# Palladium membrane area for hydrogen recycling: the vacuum-permeate assumption

## 1. Premises

Dried hydrogen–nitrogen exhaust from a lithography tool flows along a palladium membrane. The model:

- The feed is a steady, isothermal, binary ideal gas at uniform total pressure $P$.
- Plug flow: no axial mixing and no composition gradient across the channel.
- Nitrogen does not permeate, so its molar flow $I>0$ is constant.
- The molar flow $n$ of H₂ falls from $n_0$ at the inlet to $n_1$ at the outlet. The recovery is $\eta=1-n_1/n_0$.
- The permeate is pure hydrogen at uniform pressure $p_{\mathrm p}<P$.
- Each membrane face is in equilibrium with the adjacent gas and obeys Sieverts' law $c=S\sqrt p$. Here $c$ is the molar concentration of dissolved H atoms, $p$ the H₂ partial pressure and $S$ a constant.
- The atoms cross a flat membrane of thickness $L$ by Fick diffusion with constant diffusivity $D$.

The assumption under study is the vacuum permeate, $p_{\mathrm p}=0$. The premises in the list are kept throughout.

## 2. Where the assumption enters

Steady diffusion at constant $D$ gives a linear profile between $c_{\mathrm f}$ at the feed face and $c_{\mathrm p}$ at the permeate face. With two atoms per molecule, the H₂ flux is

$$J=\frac{D\,(c_{\mathrm f}-c_{\mathrm p})}{2L}=K\left(\sqrt{p_{\mathrm{H_2}}}-\sqrt{p_{\mathrm p}}\right),\qquad K=\frac{DS}{2L}.\tag{1}$$

The feed-side partial pressure is $p_{\mathrm{H_2}}=Pn/(n+I)$. Define

$$s=\sqrt{\frac{n}{n+I}},\qquad \varepsilon=\sqrt{\frac{p_{\mathrm p}}{P}},$$

so that $J=K\sqrt P\,(s-\varepsilon)$. Along the channel $s$ falls from $s_0$ to $s_1$.

An area element $da$ removes hydrogen according to $dn=-J\,da$. For $s_1>\varepsilon$ the flux is positive along the whole channel, and the required area is

$$A=\frac{1}{K\sqrt P}\int_{n_1}^{n_0}\frac{dn}{s-\varepsilon}.\tag{2}$$

**The assumption enters as the boundary condition $c_{\mathrm p}=0$ in (1)**, which sets $\varepsilon=0$ in (2). The integrand becomes $1/s=\sqrt{(n+I)/n}$, and the vacuum area is

$$A_{\mathrm v}=\frac{G(n_0)-G(n_1)}{K\sqrt P},\qquad G(n)=\sqrt{n(n+I)}+I\operatorname{asinh}\sqrt{\frac nI}.\tag{3}$$

Differentiation confirms this:

$$G'(n)=\frac{2n+I}{2\sqrt{n(n+I)}}+\frac{I}{2\sqrt{n(n+I)}}=\frac1s .$$

Since $G(0)=0$, complete recovery takes the finite area

$$A_{\mathrm c}=\frac{G(n_0)}{K\sqrt P}.$$

The area is finite because $1/s$ tends to $\sqrt{I/n}$ as $n\to0$, an integrable singularity. But the dropped term is a fraction $\varepsilon/s$ of the term kept, and for any $\varepsilon>0$ this fraction reaches 1 before $n$ reaches zero.

## 3. First correction

Keep $\varepsilon$ and split the integrand of (2):

$$\frac1{s-\varepsilon}=\frac1s+\frac{\varepsilon}{s^2}\,\frac{1}{1-\varepsilon/s}.\tag{4}$$

The first term gives $A_{\mathrm v}$. To first order in $\varepsilon$, the last factor is replaced by 1. With $1/s^2=1+I/n$ the integral is elementary:

$$\boxed{A=A_{\mathrm v}+\Delta A+O(\varepsilon^2),\qquad \Delta A=\frac{\varepsilon}{K\sqrt P}\left[n_0-n_1+I\ln\frac{n_0}{n_1}\right]}\tag{5}$$

The expansion is taken at fixed $n_1>0$. Consequences:

- $\Delta A>0$: the vacuum formula underestimates the area.
- $\Delta A\propto\sqrt{p_{\mathrm p}}$: halving the correction takes a permeate pressure four times lower.
- The logarithmic term is proportional to the nitrogen flow and grows without bound as $n_1\to0$.

**Relative size.** The vacuum design has the area element $da_{\mathrm v}=dn/(K\sqrt P\,s)$, so $\Delta A=\varepsilon\int da_{\mathrm v}/s$. Writing $\langle\cdot\rangle$ for the average over that area,

$$\frac{\Delta A}{A_{\mathrm v}}=\varepsilon\left\langle\frac1s\right\rangle,\qquad \frac{\varepsilon}{s_0}<\frac{\Delta A}{A_{\mathrm v}}<\frac{\varepsilon}{s_1}.\tag{6}$$

**Error of the first order.** The last factor in (4) lies between its inlet and outlet values. Hence

$$\frac{\Delta A}{1-\varepsilon/s_0}<A-A_{\mathrm v}<\frac{\Delta A}{1-\varepsilon/s_1}.\tag{7}$$

So $\Delta A$ misses less than a fraction $\varepsilon/s_1$ of the full excess area. The controlling parameter $\varepsilon/s_1$ is the square root of the ratio of permeate pressure to hydrogen partial pressure at the outlet.

**Fixed area.** If the membrane is built with area $A_{\mathrm v}$, the outlet flow rises instead, by $\delta n_1$. From (3), $\partial A_{\mathrm v}/\partial n_1=-1/(K\sqrt P\,s_1)$. Holding the total area constant gives, to first order,

$$\delta n_1=s_1K\sqrt P\,\Delta A,\qquad \delta\eta=-\frac{\delta n_1}{n_0}.\tag{8}$$

## 4. Full integral and recovery limit

Change the variable in (2) to $s$:

$$n=\frac{Is^2}{1-s^2},\qquad dn=\frac I2\left[\frac1{(1-s)^2}-\frac1{(1+s)^2}\right]ds .$$

Partial fractions then give

$$A=\frac{I\,[\Phi(s_0)-\Phi(s_1)]}{K\sqrt P},\tag{9}$$

$$\Phi(s)=\frac{s+\varepsilon}{(1-\varepsilon^2)(1-s^2)}+\frac{2\varepsilon\ln(s-\varepsilon)}{(1-\varepsilon^2)^2}-\frac{\ln(1-s)}{2(1-\varepsilon)^2}+\frac{\ln(1+s)}{2(1+\varepsilon)^2}.$$

At $\varepsilon=0$ one finds $I\Phi=G$ and $\partial\Phi/\partial\varepsilon=1+n/I+\ln(n/I)$, which reproduce (3) and (5).

The flux vanishes at $s=\varepsilon$, where the hydrogen pressures on the two sides are equal. This fixes a residual flow and a limiting recovery:

$$n_*=\frac{I\,p_{\mathrm p}}{P-p_{\mathrm p}},\qquad \eta_{\max}=1-\frac{n_*}{n_0}.\tag{10}$$

As $n_1\to n_*$, the term in $\ln(s_1-\varepsilon)$ makes $A$ diverge. **The finite area for complete recovery is therefore lost for any $p_{\mathrm p}>0$:** the recovery stays below $\eta_{\max}<1$ at every finite area.

## 5. Size for the lithography exhaust

The following parameters are assumed, and the results belong to this model system:

- Hydrogen flow $n_0$ = 0.1 mol/s and nitrogen flow $I$ = 0.2 mol/s.
- Feed pressure $P$ = 400 kPa and permeate pressure $p_{\mathrm p}$ = 1 kPa.
- A membrane that passes 0.3 mol/(m² s) from pure hydrogen at 100 kPa into vacuum.

By (1), $K\sqrt P$ = 0.600 mol/(m² s). This factor cancels from all area ratios. The pressure ratio $p_{\mathrm p}/P$ is 0.25 %, so $\varepsilon$ = 0.050. At the inlet $s_0$ = 0.577.

**Design point.** For a target recovery of 0.9, the outlet has $s_1$ = 0.218.

- The vacuum formula (3) gives $A_{\mathrm v}$ = 0.358 m².
- The correction (5) is $\Delta A$ = 0.0459 m², or **12.8 %** of $A_{\mathrm v}$. The logarithmic term supplies 84 % of it.
- The bounds (7) place the full excess between 14.0 % and 16.6 %.
- The full integral (9) gives $A$ = 0.411 m², an excess of 14.9 %.

The relative correction is 51 times the pressure ratio. By (6), the square root contributes the factor $1/\varepsilon$ = 20, and dilution by nitrogen the factor $\langle1/s\rangle$ = 2.56.

**Dependence on the target.**

| $\eta$ | $\varepsilon/s_1$ | $A_{\mathrm v}$ (m²) | $A$ (m²) | First-order excess (%) | Full excess (%) |
|---|---|---|---|---|---|
| 0.5 | 0.112 | 0.161 | 0.179 | 9.74 | 10.8 |
| 0.9 | 0.229 | 0.358 | 0.411 | 12.8 | 14.9 |
| 0.98 | 0.502 | 0.441 | 0.538 | 16.6 | 21.8 |
| 0.99 | 0.709 | 0.461 | 0.587 | 18.4 | 27.3 |

Both excesses are relative to $A_{\mathrm v}$. The share of the full excess captured by $\Delta A$ falls from 90 % in the first row to 68 % in the last. By (10), $\eta_{\max}$ = 0.9950.

**Recovery with an uncorrected area.** A membrane sized by (3) for a recovery of 0.9 delivers 0.840 according to (8), and 0.837 according to (9). The area $A_{\mathrm c}$ = 0.508 m², which recovers all the hydrogen against vacuum, recovers a fraction 0.969 at the assumed permeate pressure.

The loss of the finite area for complete recovery shows when (3), (5) and (9) are plotted against the recovery, at $n_0$ = 0.1 mol/s, $I$ = 0.2 mol/s, $P$ = 400 kPa and $p_{\mathrm p}$ = 1 kPa. The vacuum area stays below $A_{\mathrm c}$, whereas the full area crosses it at $\eta$ = 0.969 and rises steeply toward its divergence at $\eta_{\max}$ = 0.9950. The first-order curve follows the full one closely at moderate recovery but falls increasingly short near this limit.

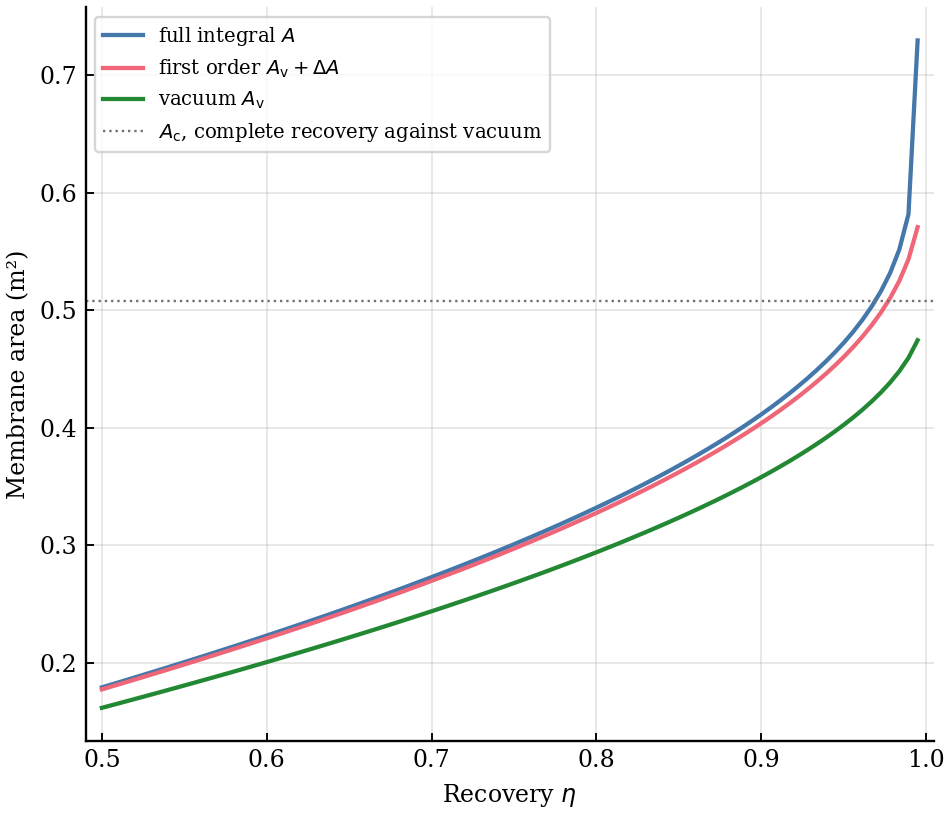

**Permeate pressure for a given tolerance.** Require an excess area of at most 5 % at the design point. Solving (5) for $\varepsilon$ gives a permeate pressure of 152 Pa. By (7), this estimate is too high. Solving (9) gives the requirement $p_{\mathrm p}\le$ 137 Pa.